# Smoluchowski coagulation with a constant kernel

## 1. Premises and conventions

A $k$-mer is a particle built from $k$ identical primary particles, the monomers. Let $n_k(t)$ be the number of $k$-mers per volume at time $t\ge 0$. The total number density is

$$N(t)=\sum_{k=1}^{\infty}n_k(t).$$

The derivation rests on six premises, which define its range of validity.

- **P1. Closed, uniform system.** The densities do not depend on position. The gas volume is fixed, and there are no sources, wall losses or settling.
- **P2. Binary, irreversible merging.** An $i$-mer and a $j$-mer combine into an $(i+j)$-mer. Particles do not break up, evaporate or grow by condensation.
- **P3. Mean field.** Particles are uncorrelated. In a volume $V$, each pair made of an $i$-mer and a $j$-mer merges with probability $K_{ij}\,dt/V$ in a time $dt$. The limit of large $V$ is taken at fixed densities. The kernel $K_{ij}$ has the dimension of volume per time.
- **P4. Constant kernel.** $K_{ij}=K>0$ for all sizes and times.
- **P5. Monodisperse start.** $n_1(0)=N_0>0$, and $n_k(0)=0$ for $k\ge 2$.
- **P6. Admissible solutions.** The $n_k$ are non-negative and differentiable, and $N$ is bounded on every finite time interval.

## 2. The rate equation

**Counting pairs.** For $i\ne j$ the volume $V$ holds $(n_iV)(n_jV)$ pairs of an $i$-mer with a $j$-mer. By P3 and P4 they merge at a rate $Kn_in_j$ per volume. For $i=j$ there are $n_iV(n_iV-1)/2$ pairs, so the rate per volume tends to $Kn_i^2/2$ at large $V$.

**Gain.** A $k$-mer forms from any pair with $i+j=k$. A sum over $i=1,\dots,k-1$ lists each unlike pair twice and the like pair, if there is one, once. A factor $1/2$ in front of the sum therefore gives both kinds of pair their correct rate.

**Loss.** A $k$-mer disappears when it merges with any partner. Partners with $j\ne k$ remove $k$-mers at the rate $Kn_kn_j$. Events between two $k$-mers occur at the rate $Kn_k^2/2$ and remove two each, which gives $Kn_k^2$. The sum over all partners is $Kn_kN$.

Gain minus loss is the Smoluchowski equation for a constant kernel:

$$\frac{dn_k}{dt}=\frac K2\sum_{i=1}^{k-1}n_i\,n_{k-i}-K\,n_kN. \tag{1}$$

For $k=1$ the sum is empty. Equation (1) fixes the convention for $K$: one given particle meets partners at the rate $KN$.

## 3. Generating function

The gain term is a convolution, and a power series turns a convolution into a product. Define

$$G(z,t)=\sum_{k=1}^{\infty}n_k(t)\,z^k,\qquad 0\le z\le 1. \tag{2}$$

The series converges because $0\le G\le N$. By definition $G(1,t)=N(t)$, and P5 gives $G(z,0)=N_0z$.

To justify summing infinitely many equations, first integrate (1) over time and move the loss to the left:

$$n_k(t)+K\int_0^t n_kN\,dt'=n_k(0)+\frac K2\int_0^t\sum_{i=1}^{k-1}n_in_{k-i}\,dt'.$$

Multiply by $z^k$ and sum over $k$. Every term is non-negative by P6, so Tonelli's theorem allows sums and integrals to be taken in any order. With $j=k-i$ the double sum factorises:

$$\sum_{k=2}^{\infty}\sum_{i=1}^{k-1}n_iz^i\,n_{k-i}z^{k-i}=\sum_{i=1}^{\infty}n_iz^i\sum_{j=1}^{\infty}n_jz^j=G^2.$$

Hence

$$G(z,t)=N_0z+\int_0^t\left(\frac K2G^2-KNG\right)dt'.$$

The integrand is bounded on finite intervals, so $G$ is continuous in $t$. The case $z=1$ shows that $N$ is continuous too. The integrand is then continuous, and the fundamental theorem of calculus gives

$$\frac{\partial G}{\partial t}=\frac K2G^2-KNG. \tag{3}$$

## 4. Total number

Set $z=1$ in (3):

$$\frac{dN}{dt}=-\frac K2N^2. \tag{4}$$

This agrees with direct counting: there are $KN^2/2$ events per volume and time, and each lowers the particle number by one.

While $N>0$, equation (4) reads $d(1/N)/dt=K/2$. Integration from $N(0)=N_0$ gives $1/N=1/N_0+Kt/2$, which keeps $N$ positive at all finite times. Define the coagulation time $\tau$ and the reduced time $x$ by

$$\tau=\frac{2}{KN_0},\qquad x=\frac t\tau=\frac{KN_0t}{2}. \tag{5}$$

Then

$$\boxed{N=\frac{N_0}{1+x}} \tag{6}$$

The number of particles has halved at $t=\tau$.

## 5. Size distribution

**Step 1: close the equation.** Put $u=N-G$ and subtract (3) from (4):

$$\frac{\partial u}{\partial t}=-\frac K2\left(N^2-2NG+G^2\right)=-\frac K2u^2.$$

This has the form of (4), with $z$ as a parameter. The initial value is $u(z,0)=N_0(1-z)$.

**Step 2: integrate.** For $z<1$ the initial value is positive, and the integration of Section 4 gives $1/u=1/[N_0(1-z)]+Kt/2$. Thus

$$u=\frac{N_0(1-z)}{1+x(1-z)}.$$

The formula also covers $z=1$, where $u=0$.

**Step 3: recover $G$.** Put $G=N-u$ over a common denominator:

$$G=N_0\,\frac{(1+x-xz)-(1-z)(1+x)}{(1+x)(1+x-xz)}=\frac{N_0\,z}{(1+x)(1+x-xz)}. \tag{7}$$

**Step 4: expand in $z$.** Define $q=x/(1+x)$, so that $0\le q<1$ and $1+x-xz=(1+x)(1-qz)$. Since $qz<1$, the geometric series converges:

$$G=\frac{N_0}{(1+x)^2}\,\frac{z}{1-qz}=\frac{N_0}{(1+x)^2}\sum_{k=1}^{\infty}q^{k-1}z^k.$$

**Step 5: compare coefficients.** Two power series that agree on an interval have the same coefficients. Comparison with (2) gives the Smoluchowski solution

$$\boxed{n_k=N_0\,\frac{x^{k-1}}{(1+x)^{k+1}},\qquad x=\frac{KN_0t}{2}} \tag{8}$$

At $x=0$ and $k=1$ the factor $x^{k-1}$ is read as 1, so (8) satisfies P5.

## 6. Existence and uniqueness

Sections 3 to 5 show that any admissible solution equals (8). It remains to show that (8) solves (1).

The densities (8) are non-negative, and their geometric sum is $N_0/[(1+x)^2(1-q)]=N_0/(1+x)$, so P6 holds. With $c_k=n_k/N_0$ and $dx/dt=KN_0/2$, equation (1) becomes

$$\frac{dc_k}{dx}=\sum_{i=1}^{k-1}c_ic_{k-i}-\frac{2c_k}{1+x}. \tag{9}$$

For $k=1$, the function $c_1=(1+x)^{-2}$ has the derivative $-2(1+x)^{-3}$, as (9) requires.

For $k\ge2$, each product $c_ic_{k-i}$ equals $x^{k-2}/(1+x)^{k+2}$, whatever the value of $i$. There are $k-1$ such products. The loss term is $2x^{k-1}/(1+x)^{k+2}$. Direct differentiation of (8) gives

$$\frac{dc_k}{dx}=\frac{(k-1)x^{k-2}}{(1+x)^{k+1}}-\frac{(k+1)x^{k-1}}{(1+x)^{k+2}}=\frac{x^{k-2}\,(k-1-2x)}{(1+x)^{k+2}}. \tag{10}$$

The last form is the gain minus the loss. Hence (8) is the unique admissible solution for all $t\ge0$.

## 7. Moments

Define $M_p=\sum_k k^pn_k$. For $x>0$ the series for (7) has the radius of convergence $1/q>1$, and for $x=0$ it is a polynomial. It may therefore be differentiated term by term at $z=1$. From (7),

$$\frac{\partial G}{\partial z}=\frac{N_0}{(1+x-xz)^2},\qquad \frac{\partial^2G}{\partial z^2}=\frac{2xN_0}{(1+x-xz)^3}.$$

At $z=1$ these derivatives equal $M_1$ and $M_2-M_1$. Therefore

$$M_1=N_0,\qquad M_2=N_0(1+2x). \tag{11}$$

The first relation states that the number of monomer units, and with it the particle mass per volume, is conserved.

Averaged over particles, the size has the mean and variance

$$\bar k=\frac{M_1}{N}=1+x,\qquad \sigma^2=\frac{M_2}{N}-\bar k^2=x(1+x). \tag{12}$$

The relative width is $\sigma/\bar k=\sqrt{x/(1+x)}$. It rises from 0 at the start and tends to 1 as $x\to\infty$.

## 8. Consequences

**Number and mass fractions.** The fraction of particles that are $k$-mers, and the fraction of the mass that they carry, are

$$p_k=\frac{n_k}{N}=(1-q)\,q^{k-1},\qquad w_k=\frac{kn_k}{N_0}=\frac{k\,p_k}{1+x}. \tag{13}$$

The distribution $p_k$ is geometric. Since $n_{k+1}/n_k=q<1$ for $t>0$, monomers remain the most numerous species. Their shares are $p_1=1/(1+x)$ and $w_1=1/(1+x)^2$.

**Tails.** Write $k=m-1+l$ with $l\ge1$. Then $p_k=q^{m-1}p_l$. The sums $\sum_l p_l=1$ and $\sum_l l\,p_l=1+x$ give

$$\sum_{k\ge m}p_k=q^{m-1},\qquad \sum_{k\ge m}w_k=q^{m-1}\,\frac{m+x}{1+x}. \tag{14}$$

**Rise and fall of each size.** The monomer density falls monotonically. For $k\ge2$, the derivative (10) changes sign from positive to negative at $x=(k-1)/2$. The density of $k$-mers therefore peaks at

$$t_k=\frac{k-1}{KN_0},\qquad n_k(t_k)=4N_0\,\frac{(k-1)^{k-1}}{(k+1)^{k+1}}. \tag{15}$$

Dimers peak at $t=\tau/2$ with the density $4N_0/27$.

The total density and the monomer density fall from the start, while each larger size first builds up and then decays, with a peak that comes later and lies lower as $k$ grows. The curves show $N/N_0$ from (6) and $n_k/N_0$ from (8) for $k=1$ to 4 against $x=t/\tau$ on logarithmic axes, and in these units they hold for any $K$ and $N_0$. At long times the curves of the individual sizes draw together, because the ratio $n_{k+1}/n_k=q$ tends to 1.

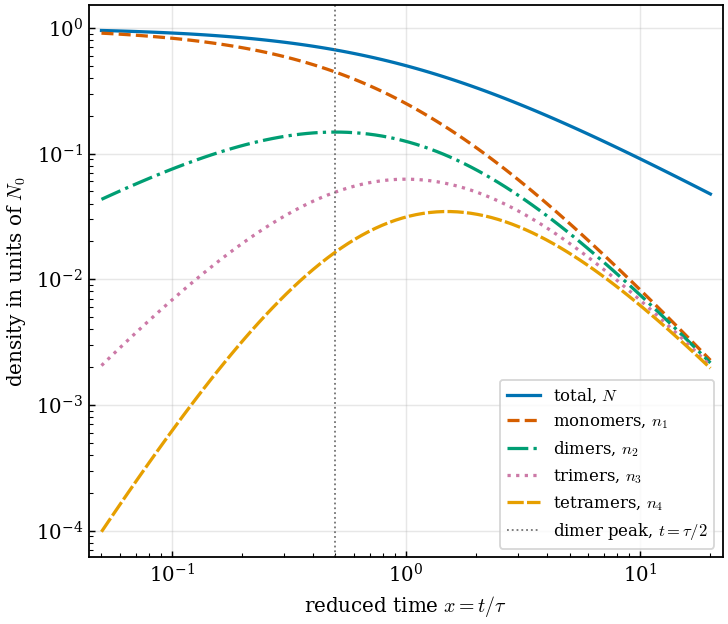

**Long times.** By (8) and (12), $\bar k^2n_k/N_0=(1-1/\bar k)^{k-1}$. Let $\bar k\to\infty$ with $k/\bar k\to\xi>0$. Then

$$\frac{\bar k^2n_k}{N_0}\to e^{-\xi}.$$

In this limit the distribution keeps an exponential shape, while its size scale grows linearly in time.

**Keeping a population nearly monodisperse.** Require that monomers make up at least a fraction $p_*$ of the particles, with $0<p_*<1$. The condition $1/(1+x)\ge p_*$ is equivalent to

$$N_0t\le\frac{2}{K}\,\frac{1-p_*}{p_*}. \tag{16}$$

At fixed $K$ the requirement limits the product of initial density and elapsed time.

## 9. A value of $K$ from Brownian motion

Three further premises fix $K$.

- **B1.** Monomers are spheres of radius $a$ that diffuse independently, with no forces between them before contact.
- **B2.** Their friction coefficient is $6\pi\eta a/C$. Here $\eta$ is the gas viscosity, and the slip factor $C$ is a parameter that equals 1 for Stokes drag. The Einstein relation at temperature $T$ gives the diffusion coefficient $D=Ck_BT/(6\pi\eta a)$, with $k_B$ the Boltzmann constant.
- **B3.** The steady diffusion equation holds down to contact, and every contact ends in merging.

Place the origin on one monomer. The variances of independent displacements add, so its partners diffuse relative to it with the coefficient $2D$. Contact occurs at the centre distance $r=2a$. The partner density $\rho(r)$ obeys

$$\frac{d}{dr}\left(r^2\frac{d\rho}{dr}\right)=0,\qquad \rho(2a)=0,\qquad \rho(\infty)=n_1.$$

Two integrations give $\rho=n_1(1-2a/r)$. By Fick's law, partners arrive at the rate

$$4\pi r^2\,(2D)\,\frac{d\rho}{dr}=16\pi Da\,n_1.$$

In the convention of (1), one given monomer meets other monomers at the rate $Kn_1$. Hence

$$K=16\pi Da=\frac{8Ck_BT}{3\eta}. \tag{17}$$

Under P4, this monomer value is assigned to every pair of sizes.

## 10. Illustration: smoke for a filter challenge

A near-monodisperse smoke is held in a closed, uniform volume before it is sent to a cleanroom filter. It is modelled as identical spheres of assumed diameter $d_1=2a$ = 300 nm, obeying P1 to P6 and B1 to B3. The gas has an assumed viscosity of 2 × 10⁻⁵ Pa s, and the assumed slip factor is 1.5. Merged particles are taken to be spheres of the combined volume, so a $k$-mer has the diameter $d_k=d_1k^{1/3}$. All results below belong to this model.

The given conditions are a temperature of 300 K, an initial density of 10⁷ cm⁻³ and a holding time of 60 s.

**Time scale.** Equation (17) gives $K$ = 8.28 × 10⁻¹⁰ cm³/s. By (5), $\tau$ = 241 s, and the holding time corresponds to $x$ = 0.249.

**Smoke delivered to the filter.** By (6), the total density has fallen to 8.01 × 10⁶ cm⁻³. Equations (8), (13) and (14) give its composition.

| $k$ | $d_k$ (nm) | $n_k$ (cm⁻³) | Number fraction | Mass fraction |
|---|---|---|---|---|
| 1 | 300 | 6.42 × 10⁶ | 0.801 | 0.642 |
| 2 | 378 | 1.28 × 10⁶ | 0.159 | 0.255 |
| 3 | 433 | 2.54 × 10⁵ | 0.0317 | 0.0763 |
| 4 | 476 | 5.06 × 10⁴ | 0.00632 | 0.0202 |
| 5 and above | 513 and above | 1.26 × 10⁴ | 0.00157 | 0.00660 |

By (12), the mean size is 1.25 monomer units and the relative width $\sigma/\bar k$ is 0.446. A particle of mean volume has the diameter $d_1\bar k^{1/3}$ = 323 nm.

**Meeting a specification.** Let the challenge require a monomer number fraction of at least $p_*$ = 0.95. The delivered value, 0.801, falls short of this. By (16), the requirement is met at the given initial density if the holding time is at most 12.7 s. At the given holding time it is met if the initial density is at most 2.12 × 10⁶ cm⁻³, which means diluting the fresh smoke by a factor of at least 4.72.